\section*{Reflectionless P\"oschl--Teller wells}

A particle of mass $m$ that moves on a line in the potential
\begin{equation}\label{eq:V}
V(x)=-\frac{\hbar^2\alpha^2}{2m}\,N(N+1)\,\operatorname{sech}^2(\alpha x),
\qquad \alpha>0,\quad N=1,2,3,\dots
\end{equation}
crosses the well without reflection at every positive energy. We prove this by building the scattering states out of plane waves with $N$ first-order differential operators. The same operators give the transmission amplitude and all the bound states. We then show that small oscillations on a fluxon in a long Josephson junction obey the equation with $N=1$, and we work out one numerical case.

\subsection*{1. Premises and conventions}

The wave function obeys the stationary Schr\"odinger equation
\begin{equation}\label{eq:schr}
-\frac{\hbar^2}{2m}\,\frac{d^2\psi}{dx^2}+V(x)\,\psi=E\,\psi
\end{equation}
on the whole real line, with the potential \eqref{eq:V} and a positive integer $N$. Time is written $\tau$, because $t$ is reserved for the transmission amplitude. A stationary state carries the factor $e^{-i\omega\tau}$ with $\omega=E/\hbar$, so that $e^{ikx}$ with $k>0$ travels to the right.

The potential vanishes exponentially as $x\to\pm\infty$. For $E=\hbar^2k^2/2m$ with $k>0$, the scattering state for incidence from the left is the solution with
\begin{equation}\label{eq:bc}
\psi(x)\sim
\begin{cases}
e^{ikx}+r\,e^{-ikx}, & x\to-\infty,\\
t\,e^{ikx}, & x\to+\infty,
\end{cases}
\end{equation}
where $\sim$ means that the difference of the two sides tends to zero. This defines the reflection amplitude $r$ and the transmission amplitude $t$. The plane waves on both sides are referred to the origin, so a free particle has $r=0$ and $t=1$. The wave number is the same on both sides, so the reflection and transmission probabilities are $|r|^2$ and $|t|^2$. A bound state is a non-zero square-integrable solution of \eqref{eq:schr} with real $E$.

We remove the dimensions by setting
\begin{equation}\label{eq:scale}
z=\alpha x,\qquad q=\frac{k}{\alpha},\qquad
\varepsilon=\frac{2mE}{\hbar^2\alpha^2}.
\end{equation}
Dividing \eqref{eq:schr} by $\hbar^2\alpha^2/2m$ turns it into $H_N\psi=\varepsilon\psi$, where $H_N$ belongs to the family
\begin{equation}\label{eq:H}
H_n=-\frac{d^2}{dz^2}-n(n+1)\operatorname{sech}^2 z,
\qquad n=0,1,2,\dots
\end{equation}
The first member, $H_0$, describes the free particle. Scattering states have $\varepsilon=q^2$, and $kx=qz$. A prime on a function of $z$ denotes $d/dz$.

\subsection*{2. Factorisation}

For $n\ge1$ define the two first-order operators
\begin{equation}\label{eq:A}
A_n=\frac{d}{dz}+n\tanh z,\qquad
A_n^\dagger=-\frac{d}{dz}+n\tanh z .
\end{equation}
In Sections 2 to 5 they act as differential expressions on smooth functions, with no condition at infinity. We need the two identities
\begin{equation}\label{eq:hyp}
(\tanh z)'=\operatorname{sech}^2z,\qquad
\tanh^2z=1-\operatorname{sech}^2z .
\end{equation}
Write $W=n\tanh z$ and let $f$ be any smooth function. Applying first $A_n$ and then $A_n^\dagger$ gives
\begin{equation}\label{eq:order1}
A_n^\dagger A_nf=-(f'+Wf)'+W(f'+Wf)=-f''+(W^2-W')f ,
\end{equation}
because the two terms in $Wf'$ cancel. In the opposite order,
\begin{equation}\label{eq:order2}
A_nA_n^\dagger f=(-f'+Wf)'+W(-f'+Wf)=-f''+(W^2+W')f .
\end{equation}
By \eqref{eq:hyp}, $W^2=n^2-n^2\operatorname{sech}^2z$ and $W'=n\operatorname{sech}^2z$, so that
\begin{equation}\label{eq:WW}
W^2\mp W'=n^2-n(n\pm1)\operatorname{sech}^2z .
\end{equation}
The upper sign gives the well of $H_n$ and the lower sign the well of $H_{n-1}$, each raised by the constant $n^2$. Hence
\begin{equation}\label{eq:fact}
A_n^\dagger A_n=H_n+n^2,\qquad
A_nA_n^\dagger=H_{n-1}+n^2 .
\end{equation}
Two neighbouring members of the family are therefore, up to the same constant, products of the same two factors taken in opposite orders.

\subsection*{3. The Darboux step}

The triple product $A_n^\dagger A_nA_n^\dagger$ can be grouped in two ways. Grouping the first two factors gives $(H_n+n^2)A_n^\dagger$, and grouping the last two gives $A_n^\dagger(H_{n-1}+n^2)$. The terms with $n^2$ are equal and drop out. The product $A_nA_n^\dagger A_n$ is treated in the same way, and we obtain the intertwining relations
\begin{equation}\label{eq:inter}
H_nA_n^\dagger=A_n^\dagger H_{n-1},\qquad
H_{n-1}A_n=A_nH_n .
\end{equation}
Suppose that $H_{n-1}f=\varepsilon f$. The first relation then gives
\begin{equation}\label{eq:step}
H_n\,(A_n^\dagger f)=A_n^\dagger H_{n-1}f=\varepsilon\,(A_n^\dagger f).
\end{equation}
Thus $A_n^\dagger$ carries a solution for the well $n-1$ into a solution for the well $n$ at the same energy. We call this map a Darboux step. By the second relation, $A_n$ carries a solution for the well $n$ back into a solution for the well $n-1$, again at the same energy. The image under either map may be the zero function, so each time we use a step we shall check that it is not.

A step changes the index by one. Since $N$ is an integer, a chain of $N$ steps connects $H_N$ with $H_0$, whose solutions are known. This is the place where the premise that $N$ is an integer enters.

\subsection*{4. Scattering solutions}

Fix $q>0$ and start from the plane wave $f_0=e^{iqz}$, which obeys $H_0f_0=q^2f_0$. Define
\begin{equation}\label{eq:chain}
f_n=A_n^\dagger f_{n-1}=A_n^\dagger A_{n-1}^\dagger\cdots A_1^\dagger\,e^{iqz}.
\end{equation}
Repeated use of \eqref{eq:step} shows that $H_nf_n=q^2f_n$ for every $n$.

We claim that each $f_n$ is the original plane wave multiplied by a polynomial in $s=\tanh z$:
\begin{equation}\label{eq:poly}
f_n(z)=Q_n(s)\,e^{iqz}.
\end{equation}
The proof is by induction. The claim holds for $n=0$ with $Q_0=1$. Assume it for $n-1$. By \eqref{eq:hyp}, $ds/dz=1-s^2$, and so
\begin{equation}\label{eq:deriv}
f_{n-1}'=\left[(1-s^2)\frac{dQ_{n-1}}{ds}+iq\,Q_{n-1}\right]e^{iqz}.
\end{equation}
Inserting this into $f_n=-f_{n-1}'+ns\,f_{n-1}$ gives the form \eqref{eq:poly} with
\begin{equation}\label{eq:rec}
Q_n(s)=(ns-iq)\,Q_{n-1}(s)-(1-s^2)\,\frac{dQ_{n-1}}{ds}.
\end{equation}
The right-hand side is a polynomial in $s$, which completes the induction. The first two steps give
\begin{equation}\label{eq:Q12}
\begin{aligned}
Q_1&=s-iq,\\
Q_2&=(2s-iq)(s-iq)-(1-s^2)=3s^2-3iqs-q^2-1 .
\end{aligned}
\end{equation}

The two ends of the line, $z\to\pm\infty$, correspond to $s\to\pm1$. At these points the factor $1-s^2$ removes the derivative term from \eqref{eq:rec}, and the recurrence becomes a multiplication, $Q_n(\pm1)=(\pm n-iq)\,Q_{n-1}(\pm1)$. Starting from $Q_0=1$ we find
\begin{equation}\label{eq:ends}
Q_N(\pm1)=\prod_{n=1}^{N}(\pm n-iq).
\end{equation}
For real $q$ each factor has modulus $\sqrt{n^2+q^2}>0$. Neither end value vanishes, so $f_N$ is not the zero function.

A polynomial has a bounded derivative on $[-1,1]$, and $1-|\tanh z|\le2e^{-2|z|}$. The difference between $Q_N(\tanh z)$ and its end value is therefore bounded by a constant times $e^{-2|z|}$, and
\begin{equation}\label{eq:asym}
f_N(z)=\left[Q_N(\pm1)+O\!\left(e^{-2|z|}\right)\right]e^{iqz},
\qquad z\to\pm\infty .
\end{equation}

\subsection*{5. Reflection and transmission amplitudes}

The operator $H_N$ is real, so the complex conjugate $f_N^*$ is a second solution at the same energy. By \eqref{eq:asym} it behaves at both ends as a non-zero multiple of $e^{-iqz}$, and it is therefore linearly independent of $f_N$. The differential equation is of second order, so every solution with $\varepsilon=q^2$ has the form
\begin{equation}\label{eq:general}
\psi=c_1f_N+c_2f_N^* .
\end{equation}
We now impose \eqref{eq:bc}. There is no wave $e^{-iqz}$ at $z\to+\infty$, which requires $c_2=0$. The incident wave at $z\to-\infty$ has unit amplitude, which requires $c_1=1/Q_N(-1)$. The scattering state is thus unique and equals
\begin{equation}\label{eq:state}
\psi_k(x)=\frac{Q_N(\tanh\alpha x)}{Q_N(-1)}\,e^{ikx}.
\end{equation}
On the far left this function tends to $e^{ikx}$ and contains no term in $e^{-ikx}$. Comparison with \eqref{eq:bc} gives
\begin{equation}\label{eq:r}
r(k)=0\qquad\text{for all }k>0 .
\end{equation}
On the far right the coefficient of $e^{ikx}$ is $Q_N(1)/Q_N(-1)$. We insert \eqref{eq:ends}, multiply the numerator and denominator of each factor by $i\alpha$, and use $k=\alpha q$:
\begin{equation}\label{eq:t}
t(k)=\prod_{n=1}^{N}\frac{n-iq}{-n-iq}
=\prod_{n=1}^{N}\frac{k+in\alpha}{k-in\alpha}.
\end{equation}
For real $k$ the numerator of each factor is the complex conjugate of its denominator. Hence $|t|=1$, and $|r|^2+|t|^2=1$, as conservation of probability requires.

The potential is even in $x$, so $\psi_k(-x)$ also solves \eqref{eq:schr}. It describes a wave incident from the right, with the same amplitudes \eqref{eq:r} and \eqref{eq:t}. The well is reflectionless from both sides.

\subsection*{6. Bound states}

Write $\langle f,g\rangle=\int_{-\infty}^{\infty}f^*g\,dz$ and $\|f\|^2=\langle f,f\rangle$. Let $f$ be a square-integrable solution for any member of the family \eqref{eq:H}. The well is bounded, so the differential equation shows that $f''$ is square-integrable. By Parseval's theorem and the inequality $p^2\le(1+p^4)/2$ for the Fourier variable $p$, the derivative $f'$ is square-integrable too. A square-integrable function with a square-integrable derivative tends to zero at infinity, so $f$ and $f'$ both vanish there. Since $\tanh z$ is bounded, $A_nf$ and $A_n^\dagger f$ are square-integrable.

For two such solutions $f$ and $g$, integration by parts leaves no boundary term and gives $\langle f,A_n^\dagger g\rangle=\langle A_nf,g\rangle$. Together with \eqref{eq:fact}, this fixes the change of norm in a step down or up:
\begin{equation}\label{eq:norms}
\begin{aligned}
\|A_nf\|^2&=\langle f,A_n^\dagger A_nf\rangle=(\varepsilon+n^2)\|f\|^2
&&\text{if }H_nf=\varepsilon f,\\
\|A_n^\dagger f\|^2&=\langle f,A_nA_n^\dagger f\rangle=(\varepsilon+n^2)\|f\|^2
&&\text{if }H_{n-1}f=\varepsilon f .
\end{aligned}
\end{equation}

\paragraph{Existence.}
The first-order equation $A_nf=0$ reads $f'/f=-n\tanh z$ and is solved by $f=\operatorname{sech}^nz$. For $n\ge1$ this function is square-integrable, and the first relation in \eqref{eq:fact} gives $H_nf=-n^2f$. It is thus a bound state of $H_n$. For $1\le n\le N$ we carry it up to the well $N$ by the remaining Darboux steps:
\begin{equation}\label{eq:chi}
\chi_{N,n}=A_N^\dagger A_{N-1}^\dagger\cdots A_{n+1}^\dagger\operatorname{sech}^nz,
\qquad H_N\chi_{N,n}=-n^2\chi_{N,n}.
\end{equation}
For $n=N$ no operator is applied. By the second line of \eqref{eq:norms}, the step with index $\ell$ multiplies the squared norm by $\ell^2-n^2$, so
\begin{equation}\label{eq:chinorm}
\|\chi_{N,n}\|^2=\|\operatorname{sech}^nz\|^2\prod_{\ell=n+1}^{N}(\ell^2-n^2).
\end{equation}
Every factor is positive and finite, so $\chi_{N,n}$ is a bound state. For $N=2$, for instance, the two states are $\chi_{2,2}=\operatorname{sech}^2z$ at $\varepsilon=-4$ and $\chi_{2,1}=3\operatorname{sech}z\tanh z$ at $\varepsilon=-1$.

\paragraph{There are no further levels.}
Suppose that $H_N$ had a bound state $f$ whose energy $\varepsilon$ is none of the numbers $-1,-4,\dots,-N^2$. By the first line of \eqref{eq:norms}, $A_Nf$ is not zero, because $\varepsilon+N^2\ne0$. By \eqref{eq:inter} it is a bound state of $H_{N-1}$ at the same energy. The same argument applies at each lower index, since $\varepsilon+n^2\ne0$ for every $n$ from $1$ to $N$. After $N$ steps, $A_1A_2\cdots A_Nf$ would be a bound state of $H_0$. But the solutions of $-g''=\varepsilon g$ are combinations of real exponentials, linear functions or sinusoids, and no non-zero one is square-integrable on the whole line. This contradiction excludes any further level.

\paragraph{Each level is simple.}
Two solutions $f$ and $g$ at the same energy have a constant Wronskian $fg'-f'g$, since its derivative $fg''-f''g$ vanishes by the differential equation. For bound states the Wronskian tends to zero at infinity. It is therefore zero everywhere, and $f$ and $g$ are proportional.

Restoring the units with \eqref{eq:scale}, we conclude that the well \eqref{eq:V} has $N$ bound states, with energies
\begin{equation}\label{eq:En}
E_n=-\frac{\hbar^2\alpha^2n^2}{2m},\qquad n=1,2,\dots,N .
\end{equation}
In this labelling $n=N$ is the ground state and $n=1$ is the most weakly bound state. Continued to complex $k$, the amplitude \eqref{eq:t} is a rational function with simple poles at $k=in\alpha$. At these points $\hbar^2k^2/2m=E_n$, so each Darboux step adds one bound state and the corresponding pole of $t$.

\subsection*{7. Transmission phase and displacement of a packet}

For $k>0$ the number $k+in\alpha$ has the argument $\arctan(n\alpha/k)$, and its conjugate has the opposite argument. Equation \eqref{eq:t} can therefore be written
\begin{equation}\label{eq:theta}
t=e^{i\theta(k)},\qquad
\theta(k)=2\sum_{n=1}^{N}\arctan\frac{n\alpha}{k},
\end{equation}
where we choose the continuous branch on which $\theta\to0$ as $k\to\infty$. As $k\to0^+$ each arctangent tends to $\pi/2$. The phase then tends to $N\pi$, which is $\pi$ for each bound state, and $t\to(-1)^N$.

The phase falls steadily from a plateau at $N\pi$ towards zero, and at every wave number the deeper well gives the larger phase. The figure shows $\theta/\pi$ from \eqref{eq:theta} against $k/\alpha$, on a logarithmic axis, for $N=1$, $2$ and $3$. The term of index $n$ has dropped to half its limiting value at $k=n\alpha$, where $E=|E_n|$, so the fall takes place at energies comparable to the binding energies of the well.

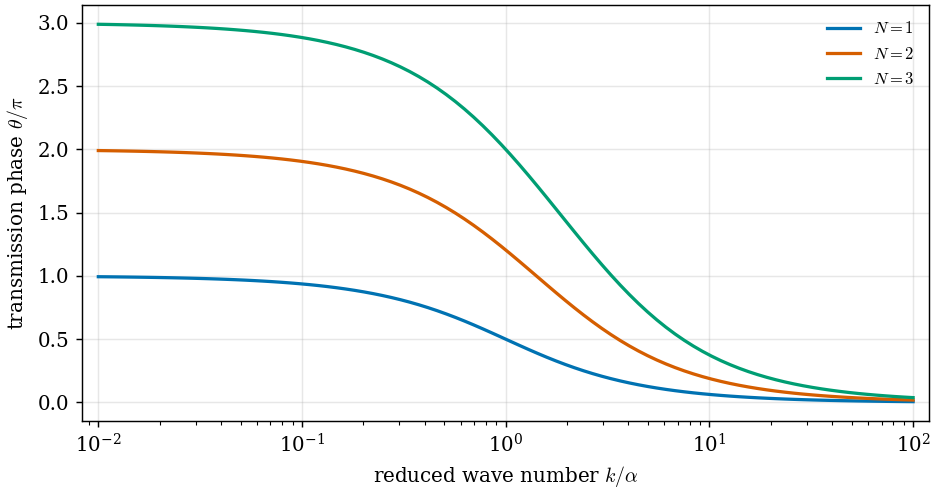

To see what the phase does to a moving disturbance, superpose the states \eqref{eq:state} with a smooth amplitude $a(k)$ that vanishes outside a finite interval of positive $k$ and obeys $\int|a|^2dk=1$. Put $b(k)=a(k)\,e^{-i\omega(k)\tau}$. Far to the left and far to the right of the well, the superposition takes the respective forms
\begin{equation}\label{eq:packets}
\Psi_{\rm in}=\int\frac{dk}{\sqrt{2\pi}}\;b\,e^{ikx},\qquad
\Psi_{\rm out}=\int\frac{dk}{\sqrt{2\pi}}\;b\,e^{i\theta}e^{ikx}.
\end{equation}
Regard both as free packets on the whole line. Then $\Psi_{\rm in}$ is the packet that would travel on if the well were absent, and we compare the mean positions of $|\Psi_{\rm out}|^2$ and $|\Psi_{\rm in}|^2$ at the same time. On the Fourier amplitude, multiplication by $x$ acts as $i\,d/dk$, and
\begin{equation}\label{eq:xop}
i\frac{d}{dk}\left(b\,e^{i\theta}\right)
=e^{i\theta}\left(i\frac{db}{dk}-\frac{d\theta}{dk}\,b\right).
\end{equation}
Multiplying by $b^*e^{-i\theta}$ and integrating over $k$, we obtain
\begin{equation}\label{eq:mean}
\langle x\rangle_{\rm out}-\langle x\rangle_{\rm in}
=-\int|a(k)|^2\,\frac{d\theta}{dk}\,dk .
\end{equation}
In the limit in which $|a|^2$ is concentrated at a single wave number $k$, this displacement becomes
\begin{equation}\label{eq:shift}
\Delta x=-\frac{d\theta}{dk}=\sum_{n=1}^{N}\frac{2n\alpha}{k^2+n^2\alpha^2}.
\end{equation}
Every term is positive, so the transmitted packet is ahead of the free one. The same calculation with $-\omega\tau$ in place of $\theta$ shows that both mean positions move at the group velocity $v_g=d\omega/dk$. The centre of the transmitted packet therefore reaches a distant point earlier by
\begin{equation}\label{eq:advance}
\Delta\tau=\frac{\Delta x}{v_g}.
\end{equation}
The form of the function $\omega(k)$ has not been used in \eqref{eq:packets}--\eqref{eq:advance}. These equations hold for any wave problem with the modes \eqref{eq:state} and a smooth dispersion relation with $v_g>0$.

\subsection*{8. Small oscillations on a fluxon}

\paragraph{The junction.}
Consider two superconducting strips separated by a tunnel barrier. We take the junction to be uniform, infinitely long in $x$, free of dissipation and without bias current. The gauge-invariant phase difference $\varphi(x,\tau)$ is a classical field that does not vary across the width. The barrier has a capacitance $C$ per unit area and carries the supercurrent density $j_c\sin\varphi$. The two strips form a line with inductance $\mu_0d$ per square, which defines the magnetic thickness $d$. The parameters $j_c$, $C$ and $d$ are independent of frequency.

Let $U$ be the voltage across the barrier and $J$ the current per unit width along one strip, which returns along the other. With the flux quantum $\Phi_0=h/2e_0$, where $e_0$ is the elementary charge, the model is
\begin{equation}\label{eq:line}
\begin{aligned}
U&=\frac{\Phi_0}{2\pi}\,\frac{\partial\varphi}{\partial\tau},\qquad
\mu_0d\,J=-\frac{\Phi_0}{2\pi}\,\frac{\partial\varphi}{\partial x},\\
\frac{\partial J}{\partial x}&=-C\,\frac{\partial U}{\partial\tau}-j_c\sin\varphi .
\end{aligned}
\end{equation}
The first equation is the Josephson voltage relation. The second ties the magnetic flux per unit length to the phase gradient, with the sign for which the first two together give Faraday's law, $\partial U/\partial x=-\mu_0d\,\partial J/\partial\tau$. The third is conservation of charge. Substituting the first two into the third and dividing by $j_c$ gives the sine-Gordon equation
\begin{equation}\label{eq:SG}
\lambda_J^2\,\frac{\partial^2\varphi}{\partial x^2}
-\frac{1}{\omega_p^2}\,\frac{\partial^2\varphi}{\partial\tau^2}=\sin\varphi ,
\end{equation}
in which the Josephson length and the plasma frequency are
\begin{equation}\label{eq:scales}
\lambda_J=\sqrt{\frac{\Phi_0}{2\pi\mu_0d\,j_c}},\qquad
\omega_p=\sqrt{\frac{2\pi j_c}{\Phi_0C}} .
\end{equation}

\paragraph{The fluxon.}
Put $z=x/\lambda_J$. A fluxon at rest is a static solution $\varphi_f$ that rises from $0$ at $z\to-\infty$ to $2\pi$ at $z\to+\infty$. By the second equation in \eqref{eq:line} it carries a flux of magnitude $\Phi_0$. It obeys $\varphi_f''=\sin\varphi_f$. Multiplying by $\varphi_f'$ and integrating shows that $\frac12\varphi_f'^{\,2}+\cos\varphi_f$ is constant, and the limits at infinity fix the constant at $1$. For the rising solution this gives $\varphi_f'=2\sin(\varphi_f/2)$. Separation of variables yields $\ln\tan(\varphi_f/4)=z$ when the centre is placed at the origin, so
\begin{equation}\label{eq:kink}
\varphi_f=4\arctan e^{z},\qquad
\sin\frac{\varphi_f}{2}=\frac{2e^z}{1+e^{2z}}=\operatorname{sech}z .
\end{equation}
The double-angle formula then gives
\begin{equation}\label{eq:cos}
\cos\varphi_f=1-2\sin^2\frac{\varphi_f}{2}=1-2\operatorname{sech}^2z .
\end{equation}

\paragraph{Linearisation.}
Write $\varphi=\varphi_f+\eta\,\mathrm{Re}\,[u(z)e^{-i\omega\tau}]$ and keep terms of first order in the amplitude $\eta$. The terms of order zero in \eqref{eq:SG} cancel because $\varphi_f$ is a solution. At first order the sine contributes $u\cos\varphi_f$, and
\begin{equation}\label{eq:lin}
-u''+\left(1-2\operatorname{sech}^2z\right)u=\frac{\omega^2}{\omega_p^2}\,u .
\end{equation}
Since $2=N(N+1)$ for $N=1$, this is $H_1u=\varepsilon u$, with
\begin{equation}\label{eq:map}
\alpha=\frac{1}{\lambda_J},\qquad q=k\lambda_J,\qquad
\varepsilon=\frac{\omega^2}{\omega_p^2}-1 .
\end{equation}
The parameters $j_c$, $C$ and $d$ set the scales of length and frequency but have dropped out of the depth of the well. The index is therefore $N=1$ for every junction that satisfies the premises of this section.

\paragraph{The localised mode.}
By Section 6 there is one bound state, $u=\operatorname{sech}z$ with $\varepsilon=-1$, and \eqref{eq:map} gives it the frequency $\omega=0$. Because $\varphi_f'=2\operatorname{sech}z$, a fluxon moved by a small distance $\delta$ in $z$ has the profile $\varphi_f(z-\delta)=\varphi_f(z)-2\delta\operatorname{sech}z+O(\delta^2)$. The bound state is thus a rigid displacement of the fluxon. As $H_1$ has no other level, the fluxon has no localised mode of non-zero frequency.

\paragraph{Travelling waves.}
Setting $\varepsilon=q^2$ in \eqref{eq:map} gives the dispersion relation and, by differentiation with respect to $k$, the group velocity:
\begin{equation}\label{eq:disp}
\omega=\omega_p\sqrt{1+q^2},\qquad
v_g=\lambda_J\omega_p\,\frac{q}{\sqrt{1+q^2}} .
\end{equation}
Waves therefore propagate for $\omega>\omega_p$. Linearising about $\varphi=0$ instead gives $H_0u=\varepsilon u$ and the same dispersion relation, so the free packet of Section 7 is a packet in the same junction without the fluxon. From \eqref{eq:Q12} and \eqref{eq:state}, the wave of unit incident amplitude is
\begin{equation}\label{eq:mode}
u=\frac{q+i\tanh z}{q-i}\,e^{iqz},\qquad
|u|^2=1-\frac{\operatorname{sech}^2z}{1+q^2}.
\end{equation}
Its modulus falls to $q/\sqrt{1+q^2}$ at the centre of the fluxon and returns to $1$ on the far side. Equations \eqref{eq:r}, \eqref{eq:t} and \eqref{eq:theta} become
\begin{equation}\label{eq:tJ}
r=0,\qquad
t=\frac{q+i}{q-i}=\frac{q^2-1+2iq}{q^2+1},\qquad
\theta=2\arctan\frac1q=2\arcsin\frac{\omega_p}{\omega},
\end{equation}
where the last form follows from $\sin(\theta/2)=1/\sqrt{1+q^2}$ and \eqref{eq:disp}. For a packet of narrow spectrum, \eqref{eq:shift} and \eqref{eq:advance} give the displacement and the time advance of the envelope:
\begin{equation}\label{eq:shiftJ}
\Delta x=\frac{2\lambda_J}{1+q^2}=2\lambda_J\,\frac{\omega_p^2}{\omega^2},\qquad
\Delta\tau=\frac{2\omega_p}{\omega\sqrt{\omega^2-\omega_p^2}} .
\end{equation}
These results hold to first order in $\eta$, for a fluxon at rest in the uniform, infinite, lossless and unbiased junction \eqref{eq:line}.

\subsection*{9. Numerical illustration}

Take a model junction of the Nb/AlO$_x$/Nb kind. We assume a critical current density $j_c$ of 1000~A/cm$^2$, a magnetic thickness $d$ of 200~nm, and a barrier of thickness $w$ equal to 2~nm and relative permittivity $\epsilon_r$ equal to 10, with the parallel-plate capacitance $C=\epsilon_r\epsilon_0/w$. All four values are assumed parameters, so the results below belong to this model. Equation \eqref{eq:scales} gives a Josephson length $\lambda_J$ of 11.4~$\mu$m and a plasma frequency $\omega_p/2\pi$ of 132~GHz.

Send a small oscillation of frequency $\omega/2\pi$ equal to 200~GHz towards the fluxon. This lies above the plasma frequency, so the wave propagates. By \eqref{eq:disp} its reduced wave number is $q=1.14$, its wavelength $2\pi\lambda_J/q$ is 63.0~$\mu$m, and its group velocity is 7.13~$\mu$m/ps. By \eqref{eq:mode}, the amplitude of the phase oscillation at the centre of the fluxon is 0.752 times the incident amplitude. Equation \eqref{eq:tJ} gives
\begin{equation}\label{eq:num}
r=0,\qquad t=0.131+0.991\,i,\qquad \theta=1.44\ \text{rad}.
\end{equation}
The wave thus leaves the fluxon with its full incident amplitude and with its phase shifted by 82.5 degrees. By \eqref{eq:shiftJ}, a packet of narrow spectrum centred on this frequency emerges 9.95~$\mu$m ahead of the same packet in the junction without the fluxon, and it reaches a distant point on the far side 1.40~ps earlier.